# Vacancy density fixed by an oxygen-scavenging electrode

An electrode in which a metal coexists with its own oxide takes up oxygen at a fixed free energy per atom. It therefore fixes the oxygen chemical potential of an oxide film in equilibrium with it. The resulting vacancy density follows in closed form for a film with one oxygen site and one electron orbital per cell, and its dilute limit is the mass-action law.

Throughout, the temperature $T$ is uniform, $k$ is Boltzmann's constant and $q>0$ is the elementary charge. Free energies are Gibbs free energies, and square brackets denote numbers per volume. Defect charges are counted relative to the perfect lattice: a dot stands for $+q$, a prime for $-q$ and a cross for zero.

## The electrode as an oxygen reservoir

The model electrode consists of two pure phases of fixed composition, called Ti and TiO, with free energies $g_{\mathrm{Ti}}$ and $g_{\mathrm{TiO}}$ per formula unit and no interfacial energy. Let $\mu^\circ_{\mathrm{O_2}}$ be the chemical potential of oxygen gas at the temperature $T$ and a standard pressure $p_0$. The formation free energy of the oxide per O atom is

$$G=g_{\mathrm{TiO}}-g_{\mathrm{Ti}}-\tfrac12\mu^\circ_{\mathrm{O_2}},$$

and for a scavenging electrode $G<0$. Adding one O atom converts one unit of Ti into one unit of TiO. As long as both phases are present, this changes the free energy by the same amount whatever their proportions, so the chemical potential of an O atom is

$$\mu_{\mathrm O}=g_{\mathrm{TiO}}-g_{\mathrm{Ti}}=\tfrac12\mu^\circ_{\mathrm{O_2}}+G. \tag{1}$$

An ideal gas of O₂ at pressure $p$ has the chemical potential $\mu^\circ_{\mathrm{O_2}}+kT\ln(p/p_0)$. Setting this equal to $2\mu_{\mathrm O}$ gives the pressure at which the gas would be in equilibrium with the electrode:

$$p_{\mathrm{O_2}}=p_0\exp\!\left(\frac{2G}{kT}\right). \tag{2}$$

Equation (2) expresses $\mu_{\mathrm O}$ as a pressure, whether or not a gas is present.

## One site and one orbital per cell

The model film stands for an undoped oxide such as HfO₂ and is taken to remain a single phase. It has $M$ cells, with $N_{\mathrm O}$ cells per volume, and obeys the following rules.

1. Each cell has one oxygen site, which is filled or vacant.
2. Each cell has one conduction orbital of energy $E_c$. The orbital provides two states, one for each spin.
3. A vacancy has the charge $+2q$ and binds no electron. The two electrons left behind by the departing atom occupy conduction states anywhere in the film.
4. Vacancies and electrons do not interact, there are no holes or other defects, and the film is neutral.

Let $g_R$ be the free energy needed to take an O atom from a specified site into the gas at $p_0$ and to place its two electrons in specified conduction states. It contains no entropy of mixing. By Eq. (1), passing the atom on from the gas to the electrode adds $G$. The net cost of the transfer and its Boltzmann factor are

$$\Delta=g_R+G,\qquad w=e^{-\Delta/kT}. \tag{3}$$

The term $\tfrac12\mu^\circ_{\mathrm{O_2}}$ enters $g_R$ with a plus sign and $G$ with a minus sign. Hence $\Delta$ does not depend on the choice of $p_0$.

A state with $m$ vacancies has $2m$ electrons. The vacancies are distributed over $M$ sites and the electrons over $2M$ states, with at most one electron in each. The partition function of film and electrode, relative to the perfect film, is

$$Z_M=\sum_{m=0}^{M}\binom{M}{m}\binom{2M}{2m}w^m. \tag{4}$$

Write $x=m/M$ for the fraction of vacant sites. The fraction of occupied electron states, $2m/2M$, is also $x$. By Stirling's formula the logarithm of the first binomial coefficient is $-M[x\ln x+(1-x)\ln(1-x)]$ to leading order in $M$, and that of the second is twice as large. A term of Eq. (4) then has the form $\exp[-Mf(x)/kT]$, with the free energy per cell

$$f(x)=x\Delta+3kT\,[x\ln x+(1-x)\ln(1-x)]. \tag{5}$$

Its derivatives are

$$f'(x)=\Delta+3kT\ln\frac{x}{1-x},\qquad f''(x)=\frac{3kT}{x(1-x)}>0,$$

so $f$ has a single minimum. Expanding about it gives a Gaussian distribution of $x$ with variance $kT/(Mf'')=x(1-x)/3M$, which vanishes as $M\to\infty$. In this limit the vacancy fraction is the root of $f'=0$:

$$\frac{x}{1-x}=w^{1/3},\qquad x=\frac{1}{1+\exp\!\left(\dfrac{g_R+G}{3kT}\right)}. \tag{6}$$

This is a Fermi function in which $3kT$ takes the place of $kT$. Each transfer costs $\Delta$ once, but it creates three particles, a vacancy and two electrons, and each of them contributes its own entropy of mixing.

## Comparison with the mass-action law

Now consider any undoped film in which oxygen is lost through the reaction

$$\mathrm{O_O^\times}\rightleftharpoons V_{\mathrm O}^{\bullet\bullet}+2e'+\tfrac12\mathrm{O_2}.$$

Take the vacancies to be dilute and non-interacting, and the electrons to be non-degenerate, with density $n$ and effective density of conduction states $N_c$. Each species then contributes a logarithmic term to its chemical potential, and equilibrium requires

$$g_R+kT\ln\frac{[V_{\mathrm O}^{\bullet\bullet}]}{N_{\mathrm O}}+2kT\ln\frac{n}{N_c}+\frac{kT}{2}\ln\frac{p_{\mathrm{O_2}}}{p_0}=0.$$

Exponentiating defines the reduction constant $K_R$, here with the dimension of density cubed times the square root of pressure:

$$[V_{\mathrm O}^{\bullet\bullet}]\,n^2\,p_{\mathrm{O_2}}^{1/2}=K_R,\qquad K_R=N_{\mathrm O}N_c^2\,p_0^{1/2}\,e^{-g_R/kT}. \tag{7}$$

Where the film is neutral and these two species are the sole charged defects, $n=2[V_{\mathrm O}^{\bullet\bullet}]$. Equation (7) becomes $4[V_{\mathrm O}^{\bullet\bullet}]^3=K_R\,p_{\mathrm{O_2}}^{-1/2}$. Inserting the pressure from Eq. (2) gives the general statement, labelled MA for mass action:

$$[V_{\mathrm O}^{\bullet\bullet}]_{\mathrm{MA}}=\left(\frac{K_R}{4}\right)^{1/3}p_0^{-1/6}\exp\!\left(-\frac{G}{3kT}\right). \tag{8}$$

The film enters through $K_R$ and the electrode through $G$. A more negative $G$ gives more vacancies.

In the cell model all conduction states lie at $E_c$, so $N_c=2N_{\mathrm O}$ and $K_R=4N_{\mathrm O}^3p_0^{1/2}e^{-g_R/kT}$. The factor 4 and the powers of $p_0$ cancel in Eq. (8), leaving $[V_{\mathrm O}^{\bullet\bullet}]_{\mathrm{MA}}=N_{\mathrm O}w^{1/3}$. By Eq. (6), the density in the model is

$$N_{\mathrm O}x=(1-x)\,[V_{\mathrm O}^{\bullet\bullet}]_{\mathrm{MA}}. \tag{9}$$

The model thus reproduces Eq. (8) as $x\to0$, and at finite $x$ it falls short of Eq. (8) by the fraction $x$. The shortfall arises because sites that are already vacant and states that are already occupied are unavailable to a further transfer. At $\Delta=0$ the model gives $x=1/2$, whereas Eq. (8) would empty every site.

## Numbers for a model HfO₂ film on Ti/TiO

Take $T=$ 800 K, so that $kT=$ 68.9 meV, and $p_0=$ 10⁵ Pa. We assume $G=$ −5.0 eV for the electrode, and $g_R=$ 7.0 eV and $N_{\mathrm O}=$ 5 × 10²² cm⁻³ for the film. These are parameters of the model, and the results below belong to the model and not to the real materials.

The transfer costs $\Delta=$ 2 eV, and the energy in the exponent of Eq. (6) is $\Delta/3=$ 0.667 eV. The vacancy fraction is $x=$ 6.31 × 10⁻⁵. This corresponds to 3.16 × 10¹⁸ vacancies and 6.31 × 10¹⁸ electrons per cm³. According to Eq. (8), the electrode raises the vacancy density by the factor $e^{-G/3kT}=$ 3.2 × 10¹⁰ over that of the same film in oxygen at $p_0$.

The table compares this electrode with three others, whose values of $G$ are also assumed, for the same film.

| $G$ (eV) | $p_{\mathrm{O_2}}$ (Pa) | Eq. (8) (cm⁻³) | $N_{\mathrm O}x$ (cm⁻³) | $x$, also the relative shortfall |
|---|---|---|---|---|
| −4.0 | 4.0 × 10⁻⁴⁶ | 2.51 × 10¹⁶ | 2.51 × 10¹⁶ | 5.02 × 10⁻⁷ |
| −5.0 | 1.0 × 10⁻⁵⁸ | 3.16 × 10¹⁸ | 3.16 × 10¹⁸ | 6.31 × 10⁻⁵ |
| −6.0 | 2.5 × 10⁻⁷¹ | 3.97 × 10²⁰ | 3.94 × 10²⁰ | 0.00788 |
| −6.5 | 1.3 × 10⁻⁷⁷ | 4.46 × 10²¹ | 4.09 × 10²¹ | 0.0818 |

In the dilute range, lowering $G$ by $3kT\ln 10=$ 0.476 eV lowers the pressure by six decades and raises the vacancy density by one.

The density $N_{\mathrm O}x$ of the cell model follows the straight line of Eq. (8) while the vacancies are dilute, then bends away and saturates at $N_{\mathrm O}$ as $G$ becomes more negative. Both are plotted on a logarithmic scale against $G$, at $T=$ 800 K with $g_R=$ 7.0 eV and $N_{\mathrm O}=$ 5 × 10²² cm⁻³. At $G=$ −7.0 eV, where $\Delta=0$, Eq. (8) reaches $N_{\mathrm O}$ while the model has only half of its sites vacant.

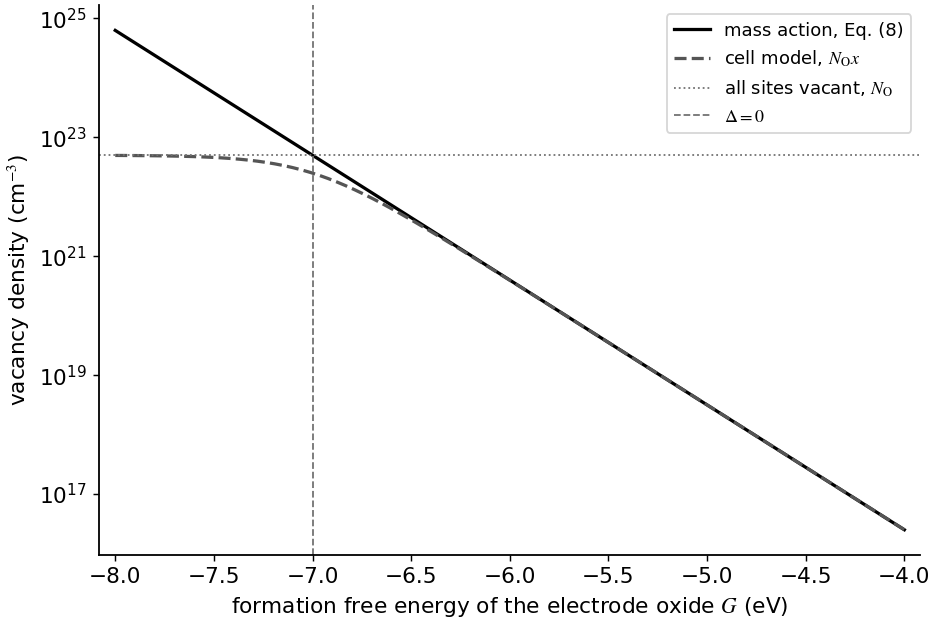

## How many cells the cube root needs

For a finite neutral film, Eq. (4) gives the mean vacancy fraction

$$\bar x_M=\frac{w}{M}\frac{d\ln Z_M}{dw}. \tag{10}$$

A single cell has $Z_1=1+w$ and $\bar x_1=w/(1+w)$. More generally, when $M^3w\ll1$ the first two terms dominate the sum, so that $Z_M\simeq1+M^2(2M-1)w$ and $\bar x_M\simeq M(2M-1)w$. The vacancy fraction is then proportional to $e^{-G/kT}$, with no factor of one third. Such a film is either perfect or contains one vacancy with its two electrons, and the three particles appear and disappear together.

Equation (6) requires a narrow distribution instead. The variance found above gives the relative width $\sqrt{(1-x)/(3Mx)}$, which for dilute defects is small when the film holds many vacancies, $Mx\gg1$. Evaluating Eq. (10) at $G=$ −5.0 eV shows the approach to this limit.

| $M$ | $Mx$ | $\bar x_M/x$ |
|---|---|---|
| 1 | 6.31 × 10⁻⁵ | 3.98 × 10⁻⁹ |
| 1000 | 0.0631 | 0.00796 |
| 10000 | 0.631 | 0.567 |
| 100000 | 6.31 | 0.973 |

The value $Mx=1$ corresponds to a cube of side 6.82 nm. Equation (8) describes a neutral region whose volume is large compared with this cube.

## Vacancies that bind electrons

To find what rule 3 demands, give each vacancy one orbital at the energy $E_c-E_b$. It has two spin states, and its electrons do not interact. Keep all defects dilute. With $\mu_e$ the Fermi level, the occupation of a conduction state is $y=n/2N_{\mathrm O}=e^{(\mu_e-E_c)/kT}$. The ratio of the probabilities that a bound spin state is occupied and empty is

$$u=y\,e^{E_b/kT}.$$

Equations (2) and (7) still govern the doubly charged vacancies, whose site fraction is therefore $x_{2+}=w/y^2$. The singly charged and neutral vacancies have the fractions $x_+=2u\,x_{2+}$ and $x_0=u^2x_{2+}$. Neutrality reads $2y=2x_{2+}+x_+$, which gives $y^3=w(1+u)$. The total fraction is $x_{\mathrm{tot}}=x_{2+}(1+u)^2=y(1+u)$. Eliminating $y$,

$$\frac{u^3}{1+u}=\exp\!\left(\frac{3E_b-\Delta}{kT}\right),\qquad x_{\mathrm{tot}}=w^{1/3}(1+u)^{4/3}. \tag{11}$$

The left side of the first equation increases from zero to infinity with $u$, so there is one positive root. The total density exceeds Eq. (8) by the factor $(1+u)^{4/3}$.

At fixed $T$ and $E_b$ we have $x_{\mathrm{tot}}\propto u(1+u)$ and $w\propto u^3/(1+u)$. The ratio of their logarithmic derivatives gives the sensitivity to the electrode:

$$s=-kT\,\frac{\partial\ln x_{\mathrm{tot}}}{\partial G}=\frac{1+2u}{3+2u}. \tag{12}$$

For $u\ll1$ the vacancies are doubly charged and $s\to1/3$. By Eq. (11) this requires $E_b$ to lie below $\Delta/3$ by several $kT$. For $u\gg1$ they are neutral, $x_{\mathrm{tot}}\simeq e^{-(\Delta-2E_b)/kT}$ and $s\to1$. Three assumed binding energies give the following results at $G=$ −5.0 eV.

| $E_b$ (eV) | $u$ | $x_{\mathrm{tot}}$ | $x_{\mathrm{tot}}/w^{1/3}$ | $s$ |
|---|---|---|---|---|
| 0.3 | 0.00491 | 6.35 × 10⁻⁵ | 1.01 | 0.336 |
| 0.6 | 0.428 | 1.02 × 10⁻⁴ | 1.61 | 0.481 |
| 0.8 | 18.7 | 0.00335 | 53.1 | 0.950 |

In the last row fewer than one site in a hundred is vacant, yet the density is 53 times that of Eq. (8). Double ionisation is thus a premise separate from diluteness.

## Neutrality near the contact

An electrode that also exchanges electrons with the film can charge the region next to it. Return to dilute, doubly charged vacancies in a thick film of uniform permittivity $\varepsilon_r\varepsilon_0$. Let $\phi(z)$ be the mean electrostatic potential at a distance $z$ from the contact, measured from the neutral interior, and put $\theta=q\phi/kT$. Uniform electrochemical potentials require

$$[V_{\mathrm O}^{\bullet\bullet}]=[V_{\mathrm O}^{\bullet\bullet}]_{\mathrm{MA}}\,e^{-2\theta},\qquad n=2[V_{\mathrm O}^{\bullet\bullet}]_{\mathrm{MA}}\,e^{\theta}.$$

The potential cancels from the product $[V_{\mathrm O}^{\bullet\bullet}]n^2$. The electrode fixes this product at every depth, while the separate densities depend on $\theta$. Poisson's equation, with the charge density $q(2[V_{\mathrm O}^{\bullet\bullet}]-n)$, becomes

$$\frac{d^2\theta}{dz^2}=\frac{e^{\theta}-e^{-2\theta}}{3\lambda^2},\qquad \lambda^2=\frac{\varepsilon_r\varepsilon_0kT}{6q^2[V_{\mathrm O}^{\bullet\bullet}]_{\mathrm{MA}}}. \tag{13}$$

Where $|\theta|\ll1$ the right side reduces to $\theta/\lambda^2$, and the potential decays as $e^{-z/\lambda}$. With an assumed $\varepsilon_r=$ 20 and $G=$ −5.0 eV, the screening length is $\lambda=$ 2.01 nm.

Equation (8) therefore gives the vacancy density in the neutral interior of a single-phase, undoped film many screening lengths thick. Its premises are that both electrode phases remain present, that oxygen exchange has reached equilibrium, and that the vacancies are numerous, dilute, non-interacting, doubly charged and compensated by non-degenerate electrons.